# Steam and oxygen exponents of a hydroxide vapour

## Statement

A pure oxide MO$_z$ is in equilibrium with steam, oxygen and an ideal-gas vapour MO$_a$H$_b$ at fixed temperature $T$ and a total pressure equal to the standard pressure $p^\circ=1$ bar. With all pressures divided by $p^\circ$,

$$p=K\,p_{\mathrm{H_2O}}^{\,m}\,p_{\mathrm{O_2}}^{\,n},\qquad m=\frac b2,\qquad n=\frac{2a-2z-b}{4}.$$

Measured exponents therefore give the formula of the vapour:

$$b=2m,\qquad a=z+m+2n .$$

With oxidation numbers −2 for O and +1 for H, the metal has $2a-b$ in the vapour and $2z$ in the oxide. So $n$ is one quarter of the rise in oxidation number, and it vanishes when the metal keeps its valence.

## Problem

Moist nitrogen with added oxygen is equilibrated with pure liquid B$_2$O$_3$ ($z=3/2$) at 1200 K and 1 bar. The boron carried off gives the pressure of a single vapour species with one boron atom per molecule. The values below were made for this exercise and rounded as data are.

| Run $ij$ | Steam / Pa | Oxygen / Pa | Boron vapour / Pa |
|---|---|---|---|
| 11 | 500 | 10 | 4.15 |
| 12 | 500 | 1000 | 4.32 |
| 21 | 4000 | 10 | 12.2 |
| 22 | 4000 | 1000 | 12.0 |

Each $l_{ij}=\ln p_{ij}$ has an independent error of standard deviation $s=$ 0.03. All steam readings share one unknown factor, whose logarithm has standard deviation $u=$ 0.02 and is independent of the other errors. The oxygen pressures are taken as exact. Find $a$, $b$ and $K$, with their errors.

## Solution

Let $\Lambda_w$ and $\Lambda_o$ be the logarithms of the high-to-low ratios of steam and oxygen pressure. The least-squares exponents are

$$\hat m=\frac{l_{21}+l_{22}-l_{11}-l_{12}}{2\Lambda_w},\qquad
\hat n=\frac{l_{12}+l_{22}-l_{11}-l_{21}}{2\Lambda_o},$$

with standard deviations $s/\Lambda_w$ and $s/\Lambda_o$.

| Quantity | Estimate | Standard deviation |
|---|---|---|
| $m$ | 0.505 | 0.014 |
| $n$ | 0.0026 | 0.0065 |
| $b$ | 1.010 | 0.029 |
| $a$ | 2.010 | 0.019 |

The estimates of $b$ and $a$ lie within one standard deviation of 1 and 2, and more than ten standard deviations from every other integer. The vapour is HBO$_2$, formed by

$$\tfrac12\,\mathrm{B_2O_3(l)}+\tfrac12\,\mathrm{H_2O(g)}=\mathrm{HBO_2(g)} .$$

The molecule has one hydrogen atom, so $m=1/2$; boron keeps its valence, so $n=0$. With these exponents fixed, $K=$ 6.02 × 10⁻⁴, and $\ln K$ has the standard deviation 0.018. The standard reaction Gibbs energy is $-RT\ln K=$ 74.0 kJ/mol, with standard deviation 0.18 kJ/mol.

The steam pressure is varied at 1200 K and a total pressure of 1 bar, and the measured vapour pressures are plotted with the fitted law for HBO$_2$ and with the law for H$_3$BO$_3$ ($m=3/2$, $n=0$), drawn through the mean of the logarithmic data. The readings at both oxygen pressures lie close to the HBO$_2$ line, while the steeper line misses them at both steam pressures.

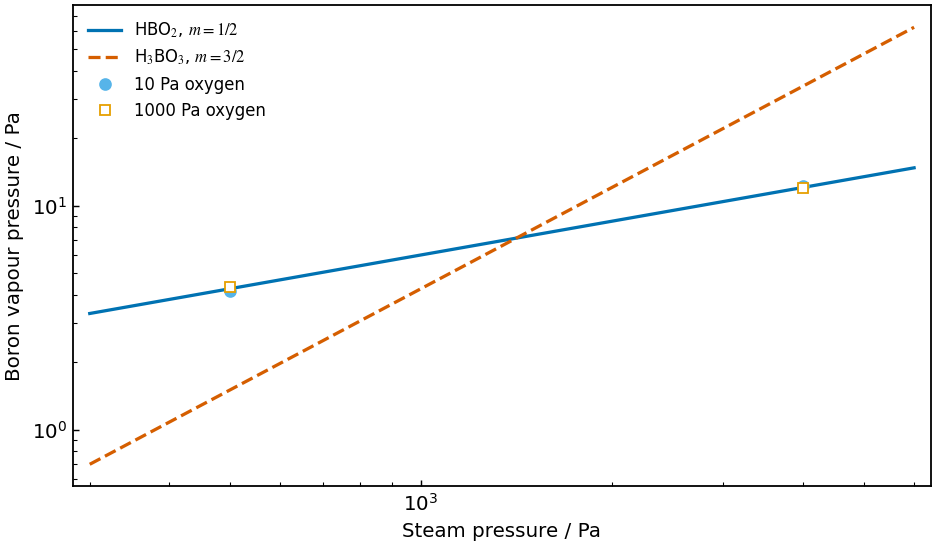

## Proof of the law

Write the formation of one vapour molecule as

$$\mathrm{MO}_z+h\,\mathrm{H_2O}+n\,\mathrm{O_2}=\mathrm{MO}_a\mathrm{H}_b .$$

Hydrogen balance gives $2h=b$. Oxygen balance gives $z+h+2n=a$. Hence $h=b/2=m$ and $n=(2a-2z-b)/4$.

At equilibrium the chemical potentials of the two sides are equal. Each gas has $\mu_i=\mu_i^\circ+RT\ln p_i$, and the pure oxide at $p^\circ$ has $\mu=\mu^\circ$. Therefore

$$\ln p=-\frac{\Delta G^\circ}{RT}+m\ln p_{\mathrm{H_2O}}+n\ln p_{\mathrm{O_2}},$$

which is the stated law with $K=\exp(-\Delta G^\circ/RT)$.

## Proof of the estimators and their errors

Let $x_i$ and $y_j$ be the logarithms of the steam and oxygen pressures, with means $\bar x$ and $\bar y$. The law reads

$$l_{ij}=\mu+m(x_i-\bar x)+n(y_j-\bar y),\qquad \mu=\ln K+m\bar x+n\bar y .$$

The deviations are $\pm\Lambda_w/2$ and $\pm\Lambda_o/2$. Over the four runs, each deviation sums to zero, and so does the product of the two. The three least-squares problems therefore separate. Since $\sum(x_i-\bar x)^2=\Lambda_w^2$,

$$\hat m=\frac{\sum (x_i-\bar x)\,l_{ij}}{\Lambda_w^2},\qquad \operatorname{var}\hat m=\frac{s^2}{\Lambda_w^2}.$$

The same steps give $\hat n$. The factor common to the steam readings cancels in $\Lambda_w$, so it leaves both exponents unchanged. As $\hat m$ and $\hat n$ are uncorrelated,

$$\sigma_b=\frac{2s}{\Lambda_w},\qquad \sigma_a=s\sqrt{\frac1{\Lambda_w^2}+\frac4{\Lambda_o^2}} .$$

Four data and three parameters leave one check: the law requires $l_{11}+l_{22}-l_{12}-l_{21}=0$. The data give −0.0567, within the standard deviation $2s=$ 0.0600 of this sum.

For free exponents, $\ln K=\hat\mu-\hat m\bar x-\hat n\bar y$ is an extrapolation to unit pressures. The vapour errors alone then give

$$\sigma_{\ln K}^{\text{free}}=s\sqrt{\frac14+\frac{\bar x^2}{\Lambda_w^2}+\frac{\bar y^2}{\Lambda_o^2}},$$

which is 0.078. Once the integers fix $m=1/2$ and $n=0$, the least-squares value is $\ln K=\bar l-\bar x/2$, where $\bar l$ is the mean of the four $l_{ij}$. The vapour errors now contribute $s/2$. Steam readings too high by a factor $e^f$ shift $\ln K$ by $-f/2$, so that

$$\sigma_{\ln K}=\tfrac12\sqrt{s^2+u^2}.$$

Multiplication by $RT$ gives the error of the Gibbs energy.